# Channel stress between two embedded rectangular stressors

## What I want to find

Two long, parallel, identical stressors of rectangular section sit in a solid, with a strip of that solid between them. Each stressor would expand if it were cut free, and the solid around it resists. I want the normal stress at the midpoint of the strip, taken along the line that joins the two stressors. I shall show that it depends on the geometry through two angles.

**Axes.** The origin is the midpoint. The $x$ axis joins the centres of the two sections, $y$ runs along their height, and $z$ runs along their length. The stressors fill

$$
S:\quad a<|x|<b,\qquad |y|<h .
$$

The strip between them has width $2a$, each stressor has width $b-a$, and each has height $2h$. The near face of the right stressor is at $x=a$ and its far face is at $x=b$.

**Angles.** Seen from the origin, in radians, these faces subtend

$$
A_{\text{near}}=2\arctan\frac{h}{a},\qquad A_{\text{far}}=2\arctan\frac{h}{b}.
$$

The left stressor gives the same two angles by reflection.

**Signs.** Tensile stress is positive. A positive $e$ means that the free stressor is too large for its hole.

## Premises

1. The solid is infinite, linear elastic, isotropic and homogeneous, with Young's modulus $E>0$ and Poisson ratio $-1<\nu<1/2$. Strains are small.
2. The stressors have the same $E$ and $\nu$ as the solid.
3. The stressors are infinitely long in $z$, and the strain field does not depend on $z$.
4. Each stressor has a uniform stress-free strain $e\,\delta_{ij}$, equal in all three directions.
5. The faces are welded, so displacement and traction are continuous across them. The strain is square-integrable over any bounded part of the section, corners included.
6. There is no remote load, and the strain tends to zero as $x^2+y^2\to\infty$.

I write $\chi=1$ inside $S$ and $\chi=0$ outside. The Lamé constants are

$$
G=\frac{E}{2(1+\nu)},\qquad \lambda=\frac{2G\nu}{1-2\nu}.
$$

## Step 1: reduce elasticity to one Poisson equation

Stress comes from the elastic strain, which is the total strain $\varepsilon_{ij}$ minus the stress-free strain. Hooke's law then reads

$$
\sigma_{ij}=\lambda\,\varepsilon_{kk}\,\delta_{ij}+2G\,\varepsilon_{ij}-(3\lambda+2G)\,e\,\chi\,\delta_{ij}.
$$

The factor $3\lambda+2G$ arises because the trace of $e\,\delta_{ij}$ is $3e$. With $\varepsilon_{ij}=\tfrac12(\partial_iu_j+\partial_ju_i)$, equilibrium $\partial_j\sigma_{ij}=0$ becomes

$$
(\lambda+G)\,\partial_i(\nabla\!\cdot\!\mathbf u)+G\,\nabla^2u_i=(3\lambda+2G)\,e\,\partial_i\chi .
$$

The right side is a gradient, so I try a gradient on the left, $\mathbf u=\nabla\phi(x,y)$. This trial has $u_z=0$. Both terms on the left then contain $\partial_i\nabla^2\phi$, and

$$
(\lambda+2G)\,\partial_i\nabla^2\phi=(3\lambda+2G)\,e\,\partial_i\chi .
$$

It is enough to satisfy

$$
\nabla^2\phi=m\,\chi,\qquad m=\frac{3\lambda+2G}{\lambda+2G}\,e .
$$

To express $m$ through $\nu$, I insert $\lambda$:

$$
3\lambda+2G=\frac{2G(1+\nu)}{1-2\nu},\qquad
\lambda+2G=\frac{2G(1-\nu)}{1-2\nu},
$$

and therefore

$$
m=\frac{1+\nu}{1-\nu}\,e .
$$

For the stress I put $\varepsilon_{ij}=\partial_i\partial_j\phi$ and $\varepsilon_{kk}=m\chi$ into Hooke's law, and I replace $(3\lambda+2G)e$ by $(\lambda+2G)m$. The terms in $\lambda$ cancel:

$$
\sigma_{ij}=2G\left(\partial_i\partial_j\phi-m\,\chi\,\delta_{ij}\right).
$$

Outside the stressors this is $\sigma_{ij}=2G\,\partial_i\partial_j\phi$.

## Step 2: write the potential and check the boundary conditions

In two dimensions $\nabla^2\ln\rho=2\pi\,\delta(x-x')\,\delta(y-y')$, where $\rho^2=(x-x')^2+(y-y')^2$. A solution of the Poisson equation is therefore

$$
\phi(x,y)=\frac{m}{2\pi}\iint_S\ln\rho\;dx'\,dy' .
$$

I now check that it meets the remaining premises.

**Displacement.** The gradient of $\ln\rho$ has magnitude $1/\rho$, which is integrable in the plane. Hence $\nabla\phi$ is continuous everywhere, and so is $\mathbf u$.

**Traction.** Let $\mathbf n$ be the unit normal on a face and $\mathbf t$ the unit tangent in the section. Since $\nabla\phi$ is continuous along the face, its tangential derivative does not jump. The jump of the symmetric matrix $\partial_i\partial_j\phi$ thus gives zero when applied to $\mathbf t$, so it has the form $c\,n_in_j$. Its trace must equal the jump of $m\chi$, which is $m$ on passing from outside to inside. Hence $c=m$, and the traction jump is

$$
2G\left(m\,n_in_j-m\,\delta_{ij}\right)n_j=2G\,(m\,n_i-m\,n_i)=0 .
$$

**Corners.** The second derivatives of $\phi$ grow at most logarithmically towards a corner, because integrating a kernel of size $1/\rho^2$ over a polygon leaves logarithms and angles. The square of a logarithm is integrable in the plane.

**Remote field.** The second derivatives of $\ln\rho$ are bounded by $1/\rho^2$. As $S$ is bounded, the strain falls to zero far away.

## Step 3: show that there is no other solution

Suppose two displacement fields satisfy all the premises, and let $\mathbf w$ be their difference. The stress-free strain cancels in it. Because displacement and traction are continuous across the faces, $\mathbf w$ obeys the source-free equation throughout the solid:

$$
(\lambda+G)\,\partial_i(\nabla\!\cdot\!\mathbf w)+G\,\nabla^2w_i=0 .
$$

Taking the divergence gives $(\lambda+2G)\,\nabla^2(\nabla\!\cdot\!\mathbf w)=0$. The premises on $E$ and $\nu$ make $\lambda+2G$ positive, so $\nabla\!\cdot\!\mathbf w$ is harmonic. It does not depend on $z$ and vanishes at infinity in the $xy$ plane. By Liouville's theorem it is zero.

The equation then reduces to $\nabla^2w_i=0$. Every strain component of $\mathbf w$ is harmonic too, is independent of $z$, and vanishes at infinity. The same theorem makes each of them zero. The two fields therefore have the same strain and the same stress.

This also settles the axial direction. I did not have to impose $\varepsilon_{zz}=0$ as a separate premise: the trial field has it, and the strain is unique.

## Step 4: evaluate the curvature of the potential at the midpoint

The origin lies at distance $a$ from the nearest point of $S$. The integrand is smooth there, and I may differentiate under the integral:

$$
\partial_x^2\phi=\frac{m}{2\pi}\iint_S\partial_x\!\left(\frac{x-x'}{\rho^2}\right)dx'\,dy' .
$$

The bracket depends on $x$ and $x'$ through their difference, so $\partial_x$ can be exchanged for $-\partial_{x'}$. At the origin the bracket equals $-x'/(x'^2+y'^2)$, and the two minus signs combine:

$$
\partial_x^2\phi\,(0,0)=\frac{m}{2\pi}\iint_S\frac{\partial}{\partial x'}\!\left(\frac{x'}{x'^2+y'^2}\right)dx'\,dy' .
$$

For the right stressor the $x'$ integral leaves its two end values, one for each vertical face:

$$
J=\int_{-h}^{h}\left(\frac{b}{b^2+y'^2}-\frac{a}{a^2+y'^2}\right)dy' .
$$

Each term is an angle, because for $d>0$

$$
\int_{-h}^{h}\frac{d}{d^2+y'^2}\,dy'=2\arctan\frac{h}{d}.
$$

Thus

$$
J=A_{\text{far}}-A_{\text{near}} .
$$

Written out, the integrand over the area is $(y'^2-x'^2)/(x'^2+y'^2)^2$. It is even in $x'$, so the left stressor contributes the same $J$. Together,

$$
\partial_x^2\phi\,(0,0)=\frac{m}{2\pi}\,2J=-\frac{m}{\pi}\left(A_{\text{near}}-A_{\text{far}}\right).
$$

## Step 5: the stress at the midpoint

The midpoint is outside the stressors, so $\sigma_{xx}=2G\,\partial_x^2\phi$. I use $2G(1+\nu)=E$ to get $2Gm=Ee/(1-\nu)$. The result is

$$
\boxed{\;\sigma_{xx}(0,0)=-\frac{E\,e}{\pi(1-\nu)}\left(A_{\text{near}}-A_{\text{far}}\right)\;}
$$

Since $a<b$, the near face subtends the larger angle. An expanding stressor pair, $e>0$, therefore compresses the midpoint along $x$, and a shrinking pair puts it in tension.

The other components follow from the same potential. Outside $S$ we have $\nabla^2\phi=0$, which gives $\sigma_{yy}=-\sigma_{xx}$. As $\phi$ does not depend on $z$, $\sigma_{zz}=0$. The potential is even in $x$, so $\sigma_{xy}$ vanishes at the origin. The midpoint carries a pure shear state, with principal axes along and across the joining line.

## Check A: the amplitude from a single round rod

I want to confirm $m$ without using the potential. Take one long rod of radius $R$ with the same stress-free strain. Let its radial displacement be $k\,e\,r$ inside and $k\,e\,R^2/r$ outside, which match at $r=R$. The radial stresses on the two sides are

$$
\sigma_{rr}^{\text{in}}=2(\lambda+G)\,k\,e-(3\lambda+2G)\,e,\qquad
\sigma_{rr}^{\text{out}}=-2G\,k\,e .
$$

Equating them gives

$$
k=\frac{3\lambda+2G}{2(\lambda+2G)}=\frac{1+\nu}{2(1-\nu)} .
$$

Since $ke=m/2$, the outside displacement is $(m/2\pi)(\pi R^2)/r$: the rod's area times the gradient of $(m/2\pi)\ln r$. This is the kernel of Step 2, with the same prefactor.

## Check B: two limits with known answers

**Closed gap between very wide stressors.** Let $b\to\infty$ and then $a\to0$. The angles tend to $A_{\text{far}}=0$ and $A_{\text{near}}=\pi$, and the result tends to $-Ee/(1-\nu)$. In this limit the stressors join into a continuous layer of height $2h$. Such a layer has $\varepsilon_{xx}=\varepsilon_{zz}=0$ and $\sigma_{yy}=0$, and Hooke's law gives it $\sigma_{xx}=-Ee/(1-\nu)$. The two agree, as continuity of the traction across the closing gap requires.

**Very tall stressors.** Let $h\to\infty$ at fixed $a$ and $b$. Both angles tend to $\pi$ and the stress at the midpoint tends to zero. Each stressor is then a slab that is free to thicken along $x$, so it exerts no normal traction on the strip.

## What the stress-free strain must contain

The factor $E$ in the result relies on premise 4. Suppose instead that the stress-free strain is $e$ along $x$ and $y$ but $e_z$ along $z$. The in-plane source in Hooke's law becomes $2(\lambda+G)e+\lambda e_z$, and dividing by $\lambda+2G$ gives

$$
m=\frac{e+\nu\,e_z}{1-\nu}.
$$

For $e_z=e$ this is the value used above. For $e_z=0$ that value is multiplied by $1/(1+\nu)$, and the midpoint stress scales with it. The axial part thus acts on the strip through the Poisson effect.

## How the height enters

Subtracting the two arctangents gives

$$
A_{\text{near}}-A_{\text{far}}=2\arctan\frac{h(b-a)}{ab+h^2}.
$$

This holds on the principal branch, since half of each angle lies between $0$ and $\pi/2$. At fixed $a$ and $b$ the derivative of $h/(ab+h^2)$ with respect to $h$ is $(ab-h^2)/(ab+h^2)^2$. It changes from positive to negative at

$$
h_*=\sqrt{ab}.
$$

The midpoint stress is largest in magnitude at this half-height. A taller stressor presses less on the midpoint, because its far face gains angle faster than its near face.

## Stress along the joining line

The steps above also work at a point $(x,0)$ with $|x|<a$. The distances to the two near faces become $a-x$ and $a+x$, and those to the far faces $b-x$ and $b+x$. With $f(d)=2\arctan(h/d)$,

$$
\sigma_{xx}(x,0)=-\frac{E\,e}{2\pi(1-\nu)}\,F(x),
$$

$$
F(x)=f(a-x)+f(a+x)-f(b-x)-f(b+x).
$$

At $x=0$ this returns the boxed result. $F$ is even, so its slope vanishes at the midpoint. Its curvature there is $2f''(a)-2f''(b)$, where

$$
f''(d)=\frac{4hd}{(d^2+h^2)^2}.
$$

If $f''(a)>f''(b)$, the magnitude of the stress has a local minimum at the midpoint.

## Numerical illustration: silicon between two oxide-filled trenches

I apply the result to a silicon strip between two oxide-filled trenches. In this model the trenches lie deep in the silicon, the oxide has the moduli of the silicon, and the silicon is replaced by an isotropic solid.

**Geometry.** The strip is 100 nm wide. Each trench is 200 nm wide and 300 nm high. Hence $a=$ 50 nm, $b=$ 250 nm and $h=$ 150 nm.

**Moduli.** For silicon I take $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (compiled values, Oses 2018, temperature not stated). I average the stiffness tensor over all orientations, which is the Voigt average. Rotations preserve its two full contractions, so the isotropic constants must satisfy

$$
9\lambda+6G=3C_{11}+6C_{12},\qquad 3\lambda+12G=3C_{11}+6C_{44}.
$$

With the bulk modulus $K=\lambda+2G/3$, the solution is

$$
K=\frac{C_{11}+2C_{12}}{3},\qquad G=\frac{C_{11}-C_{12}+3C_{44}}{5}.
$$

This gives $K=$ 97.8 GPa and $G=$ 68.0 GPa. From

$$
\lambda=K-\frac{2G}{3},\qquad \nu=\frac{\lambda}{2(\lambda+G)},\qquad E=2G(1+\nu)
$$

I get $E=$ 166 GPa and $\nu=$ 0.218.

**Stress-free strain.** I let the structure be free of stress at a high temperature and cool it uniformly by $D=$ 800 K. The silicon has a linear expansion coefficient $\alpha_{\text{Si}}=$ 2.6 ppm/K (compiled value at 293 K, Kaye and Laby Online). For the oxide I use an assumed $\alpha_{\text{ox}}=$ 0.5 ppm/K. The model holds both coefficients and the moduli constant during cooling.

Free silicon contracts by $\alpha_{\text{Si}}D$ in every direction. I measure all strains from this contracted state, so that the remote silicon has zero strain and zero stress. The oxide contracts by $\alpha_{\text{ox}}D$, and relative to the silicon its stress-free strain is

$$
e=(\alpha_{\text{Si}}-\alpha_{\text{ox}})\,D .
$$

Its value is 0.00168. It is positive: the oxide is too large for its trench after cooling.

**Angles.** The near face subtends 2.498 rad and the far face 1.081 rad, a difference of 1.417 rad. As a check on Step 4, direct numerical integration of $(y'^2-x'^2)/(x'^2+y'^2)^2$ over one trench section gives −1.417, the negative of this difference.

**Result.** The boxed formula gives

| Quantity in the model | Value |
|---|---|
| $\sigma_{xx}$ at the midpoint | -160.5 MPa |
| $\sigma_{yy}$ at the midpoint | 160.5 MPa |
| $\sigma_{xx}$ halfway from the midpoint to a trench | -161.5 MPa |
| Trench height $2h_*$ that maximises the midpoint stress | 223.6 nm |
| $\sigma_{xx}$ at the midpoint for that height | -165.3 MPa |

The strip is compressed along the line between the trenches and stretched along their height. The compression is weaker at the midpoint than halfway to a trench, in line with $f''(a)>f''(b)$ for these dimensions. The trenches are taller than $2h_*$, so reducing their height to $2h_*$ would strengthen the midpoint compression. These stresses belong to the model, since they rest on the assumed oxide expansion and on the equal moduli.

The midpoint compression peaks at a greater trench height when the strip is wider, and the peak is then weaker. The curves show $\sigma_{xx}(0,0)$ against the trench height $2h$ for three strip widths $2a$, with the trench width held at 200 nm, the cooling at 800 K and the material constants as above. The vertical line marks $2h_*$ for the strip of 100 nm.

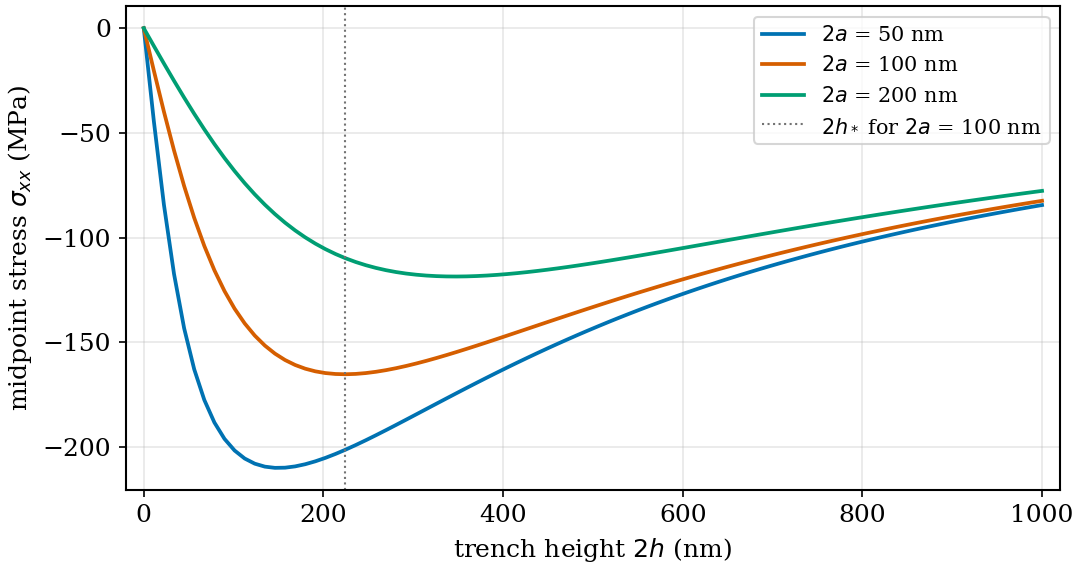

